Question: How much does Wagner's active-oxidation limit change if the surface reaction is not fast?

Wagner's limit says that silicon stays bare up to a bulk oxygen pressure ½[D(SiO)/D(O₂)]^(1/2) p_eq, where p_eq is the SiO pressure over coexisting Si and SiO₂. I want to apply it to a germanium wafer in argon at 900 K, with GeO over Ge/GeO₂. The formula assumes a fast surface reaction, yet contains no rate constant. Where does that assumption enter? If I drop it, does the limit go up or down, and by how much?

Answer

It enters twice, in the uptake of O₂ and in the release of GeO. Slow uptake raises the limit and slow release lowers it.

What stays fixed

Take a steady, isothermal, ideal gas with O₂ (index 1) and GeO (index 2) dilute in argon. There are no gas-phase reactions, GeO is the sole volatile product, and the bulk gas contains none of it. Each species crosses a boundary layer of thickness δᵢ ∝ Dᵢ^(1/2), where Dᵢ is its diffusivity. The transfer coefficients hᵢ = Dᵢ/δᵢ then obey h₂/h₁ = (D₂/D₁)^(1/2).

Let p be the bulk O₂ pressure and s₁, s₂ the partial pressures at the surface. Count the molecular flux J₁ toward the wafer and J₂ away from it:

J₁ = h₁(p − s₁)/(k_BT),  J₂ = h₂s₂/(k_BT).  (1)

The reaction 2Ge + O₂ → 2GeO requires

J₂ = 2J₁.  (2)

Assume that O₂ is taken up irreversibly into an adsorbed layer of GeO units, which is in internal equilibrium. Describe this layer by f, the GeO pressure that would be in equilibrium with it. The reaction 2GeO(ads) → Ge + GeO₂ has ΔG = −2k_BT ln(f/p_eq), with p_eq now the GeO pressure over Ge/GeO₂. If oxide forms from this layer without a nucleation barrier, the wafer stays bare up to f = p_eq.

Where the assumption enters

"Fast" means s₁ = 0, because oxygen is consumed as it arrives, and s₂ = f, because the layer is in equilibrium with the adjacent gas. At f = p_eq, equations (1) and (2) give h₂p_eq = 2h₁p. The limit is therefore

p_W = ½(D₂/D₁)^(1/2) p_eq,  (3)

which is your formula.

Dropping it

By the Hertz–Knudsen law, molecules of mass mᵢ strike the surface at the rate uᵢsᵢ/(k_BT), with uᵢ = [k_BT/(2πmᵢ)]^(1/2). Let γ₁ be the probability that an O₂ molecule reacts and γ₂ the probability that a GeO molecule sticks, both independent of coverage. Define the rate constants rᵢ = γᵢuᵢ.

Take the GeO desorption rate to depend on the state of the layer and not on the gas. Detailed balance then fixes it at r₂f/(k_BT), since it must cancel adsorption when s₂ = f. The net fluxes are

J₁ = r₁s₁/(k_BT),  J₂ = r₂(f − s₂)/(k_BT).  (4)

Eliminating s₁ and s₂ between (1) and (4) gives

k_BT J₁ = h₁p/(1 + ε₁),  k_BT J₂ = h₂f/(1 + ε₂),

where εᵢ = hᵢ/rᵢ. Applying (2) at f = p_eq gives the new limit:

p* = p_W (1 + ε₁)/(1 + ε₂).  (5)

Its relative shift is

p*/p_W − 1 = (ε₁ − ε₂) − ε₂(ε₁ − ε₂)/(1 + ε₂).  (6)

The first correction is thus ε₁ − ε₂, and the last term is the whole remainder.

The two signs have separate causes. Slow uptake leaves an oxygen pressure s₁ = pε₁/(1 + ε₁) at the surface, which reduces the inward flux. Slow release lets the layer reach saturation while the adjacent gas holds just s₂ = p_eq/(1 + ε₂), which reduces the outward flux. The limit rises when ε₁ > ε₂, that is, when

γ₂/γ₁ > [D₂m₂/(D₁m₁)]^(1/2).  (7)

Size at 900 K

Take a total pressure of 100 kPa, m₁ = 32.00 amu and m₂ = 88.63 amu. The following are assumed model parameters, so the results belong to the model and are not data for germanium:

D₁ = 1.4 cm²/s, D₂ = 0.9 cm²/s, δ₁ = 5 mm,
p_eq = 100 Pa, γ₁ = 0.01, γ₂ = 0.1.

They give

h₁ = 2.80 cm/s, r₁ = 193 cm/s, ε₁ = 0.0145,
h₂ = 2.24 cm/s, r₂ = 1160 cm/s, ε₂ = 0.00194.

The first correction is +1.26%, and the remainder in (6) has magnitude 2.4 × 10⁻⁵. The limit moves from p_W = 40.1 Pa to p* = 40.6 Pa.

The relative shift does not depend on p_eq, but it does depend on the two probabilities. With the same transport parameters and other assumed pairs, (5) gives these shifts:

γ₁ = 0.001, γ₂ = 0.1:  14.3%
γ₁ = 0.1, γ₂ = 0.01:  −1.76%
γ₁ = γ₂ = 1:  −0.0049%

The last two are negative because γ₂/γ₁ lies below the right side of (7), which is 1.33 here.

Finally, setting p*/p_W = 11/10 in (5) gives γ₁ = 10h₁/[u₁(1 + 11ε₂)]. With γ₂ = 0.1, the model's limit exceeds Wagner's value by more than a tenth once the O₂ reaction probability falls below 0.0014.

The O₂ reaction probability γ₁ is varied in the figure, which shows the shift from (5) at 900 K with the same transport parameters for γ₂ = 0.1, 0.01 and 0.001. Each curve crosses Wagner's value at γ₂/γ₁ = 1.33, and at smaller γ₁ slow uptake raises the limit ever further. At larger γ₁ slow release dominates, and the shift levels off near −ε₂/(1 + ε₂).

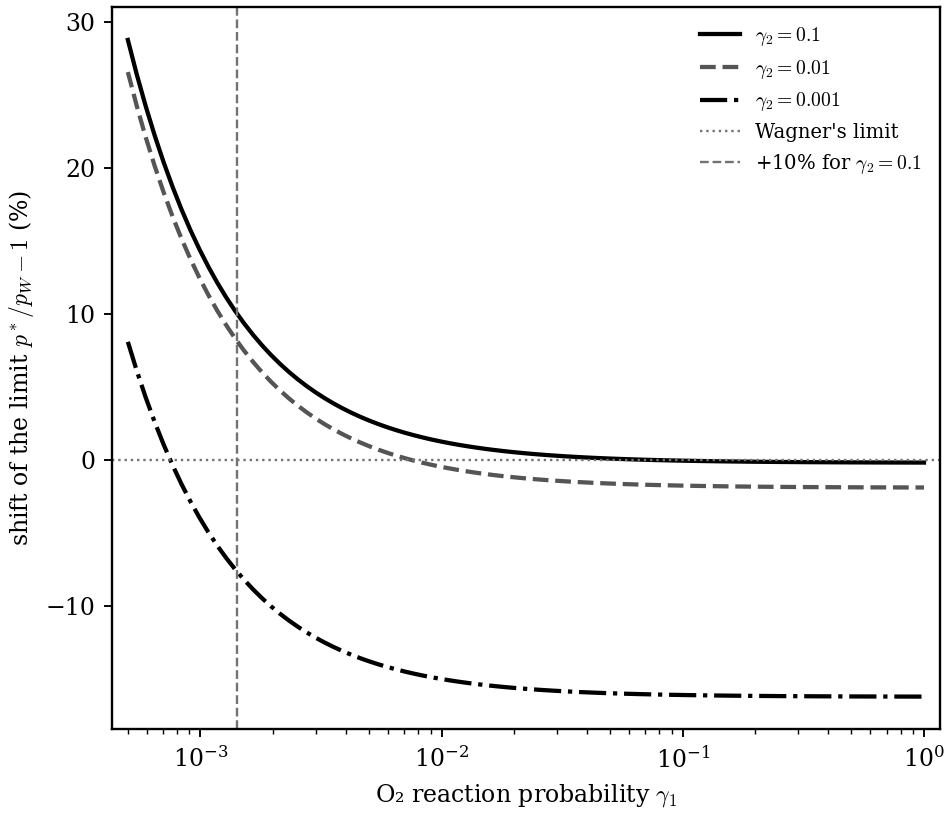

